Appendix: Identical levels in the amphoteric occupation of a Pb centre

Model and conventions

A Pb centre, a silicon dangling bond at the interface between silicon and its gate dielectric, is modelled with three charge states: +, 0 and −. They hold 0, 1 and 2 electrons in the defect orbital. The charged states are non-degenerate and the neutral state is a spin doublet. The centres exchange electrons with silicon in equilibrium at temperature T and Fermi level E_F, and they do not interact with one another.

E1 is the (+/0) level and E2 the (0/−) level. Each is the Fermi level at which the two states concerned have equal energy after the electrons exchanged with the reservoir are counted; the spin degeneracy is kept outside the levels. All energies are electron energies on a common scale, and k is the Boltzmann constant.

Relative to the positive state, the Gibbs weights are

  positive: 1
  neutral: 2 exp[(E_F − E1)/kT]
  negative: exp[(2E_F − E1 − E2)/kT]

Dividing the neutral weight by the sum of all three gives the neutral probability

  p = 1/{1 + (1/2) exp[(E1 − E_F)/kT] + (1/2) exp[(E_F − E2)/kT]}.   (1)

Two combinations of the levels simplify this expression: the midpoint M = (E1 + E2)/2 and the separation U = E2 − E1. With

  u = (E_F − M)/kT,  w = U/(2kT),

equation (1) becomes

  p(u, w) = 1/(1 + e^(−w) cosh u).   (2)

Since cosh u is smallest at u = 0, the maximum lies at E_F = M and equals

  P = 1/(1 + e^(−w)) = 1/{1 + exp[−U/(2kT)]}.   (3)

For negative U the exponential exceeds 1, so P is below 1/2. At E_F = M the neutral state then lies |U|/2 above the two charged states, which are equal in energy.

Where the assumption enters

Equation (1) is a probability for one centre with given E1 and E2. The neutral fraction of an interface is the number of neutral centres divided by the number of all centres, which is the average of p over the centres. Setting this average equal to p itself assumes that every centre has the same E1 and the same E2. The assumption enters at this last step, after the Gibbs weights have been summed.

It is now dropped. Let M and U be independent Gaussian variables over the centres, with means M₀ and U₀ and standard deviations s_M and s_U. A local electrostatic potential that shifts E1 and E2 equally contributes to s_M and leaves U unchanged. A variation in the separation of the levels contributes to s_U. From here on, u, w, p and P are evaluated at the mean levels, and ⟨p⟩ denotes the average over the centres.

The first correction

A centre with levels M and U has its u displaced by −(M − M₀)/kT and its w displaced by (U − U₀)/(2kT). The mean displacements vanish, their variances are s_M²/(kT)² and s_U²/(4k²T²), and independence removes the mixed second-order term. A Taylor expansion of p to second order therefore gives

  ⟨p⟩ − p ≈ [s_M²/(2k²T²)] ∂²p/∂u² + [s_U²/(8k²T²)] ∂²p/∂w².   (4)

The third moments of the Gaussian variables vanish too, so the next terms are of fourth order in the widths.

For the derivatives, write p = 1/(1 + A) with A = e^(−w) cosh u. Then Ap = 1 − p, ∂A/∂u = A tanh u, ∂²A/∂u² = A and ∂A/∂w = −A. The first derivatives are

  ∂p/∂u = −p(1 − p) tanh u,
  ∂p/∂w = p(1 − p).

Differentiating once more gives

  ∂²p/∂u² = p(1 − p)[2(1 − p) tanh²u − 1],   (5)
  ∂²p/∂w² = p(1 − p)(1 − 2p).   (6)

At u = 0 the hyperbolic tangent vanishes and p = P. The first correction to the maximum is

  ΔP = [P(1 − P)/(2k²T²)] [(s_U²/4)(1 − 2P) − s_M²].   (7)

The averaged curve keeps its maximum at E_F = M₀. For each U, p is even in u and falls as |u| grows. Convolution with the Gaussian density g of the displacement in u gives, at u > 0, the slope

  ∫₀^∞ (∂p/∂v) [g(u − v) − g(u + v)] dv,

where p is taken at the argument v. The derivative is negative for v > 0 and the bracket is positive, so the slope is negative. Averaging over U preserves this sign, and evenness in u settles the other side.

Signs of the two contributions

The spread of M lowers the maximum whatever the sign of U₀. The effect of the spread of U follows the sign of 1 − 2P, which equation (3) turns into

  1 − 2P = −tanh[U₀/(4kT)].

For a negative-U defect this is positive: the spread of U raises the maximum, because p is convex in w where p < 1/2. For positive U₀ both contributions lower it.

With negative U₀ the two contributions cancel in first correction when

  s_U = 2s_M/{tanh[|U₀|/(4kT)]}^(1/2).   (8)

If instead E1 and E2 vary independently with the same standard deviation s, then s_M² = s²/2 and s_U² = 2s². Equation (7) reduces to

  ΔP = −s² P²(1 − P)/(2k²T²),

which is negative for either sign of U₀.

Away from the midpoint, equation (5) changes sign where 2(1 − p) tanh²u = 1. Beyond that point the spread of M raises the neutral fraction. Its contribution integrates to zero over all Fermi levels, because ∂p/∂u vanishes at both ends: the spread of M moves neutral occupation from the centre of the curve to its flanks.

Size for a negative-U defect

Take a hypothetical defect with E2 below E1 by 0.1 eV, so that U₀ is negative, at T = 300 K. The standard deviations are assumed to be s_M = 10 meV and s_U = 10 meV; the results below belong to this model. The thermal energy is kT = 25.9 meV.

The first column of values is for E_F = M₀, the second for E_F at the mean of E1, where u = |U₀|/(2kT). The last row comes from numerical integration of equation (2) over both Gaussian distributions, without the expansion.

Quantity | E_F = M₀ | E_F = mean E1
p for identical centres | 0.12630 | 0.03933
contribution of s_M | -0.00826 | 0.00217
contribution of s_U | 0.00154 | 0.00065
first correction, total | -0.00671 | 0.00282
⟨p⟩ − p, full average | -0.00571 | 0.00275

The first correction lowers the maximum by 5.32 percent of its value. At the mean of E1 it raises the neutral fraction by 7.17 percent of its value there. The full averages give a decrease of 4.52 percent and an increase of 6.99 percent. For the same s_M, equation (8) puts the cancellation at the maximum at s_U = 23.1 meV.

The change ⟨p⟩ − p of the neutral fraction is plotted against E_F − M₀ for U₀ = −0.1 eV, T = 300 K, s_M = 10 meV and s_U = 10 meV; the curves show the first correction and its two contributions, the points the full average at M₀ and at the means of E1 and E2. The spread of M lowers the neutral fraction around the midpoint and raises it on both flanks, whereas the spread of U raises it throughout. Their sum keeps the negative centre and the positive flanks, and the full average has the same signs at the three marked Fermi levels.

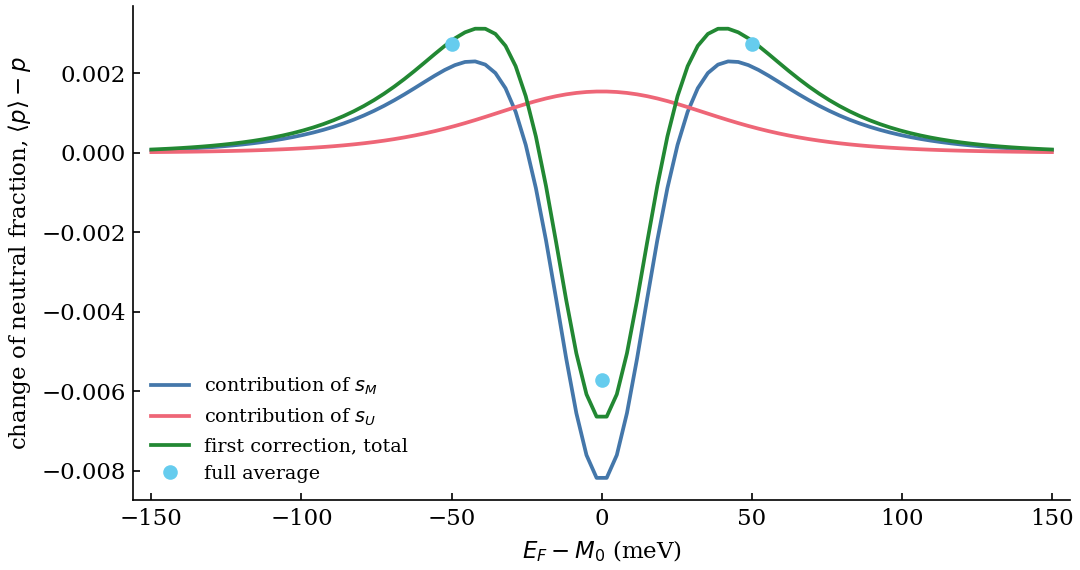

The correction also affects a separation inferred from the height of the maximum. Inverting equation (3) for an averaged height ⟨P⟩ gives the apparent separation

  U_app = 2kT ln[⟨P⟩/(1 − ⟨P⟩)].

Since ∂P/∂w = P(1 − P), a small change ΔP shifts it by 2kT ΔP/[P(1 − P)], and equation (7) yields

  U_app − U₀ ≈ [(s_U²/4)(1 − 2P) − s_M²]/kT.   (9)

In the model this shift is −3.15 meV. The full average, inserted into the logarithm, gives −2.73 meV. Treating the centres as identical thus makes the defect appear more strongly negative-U than its mean separation.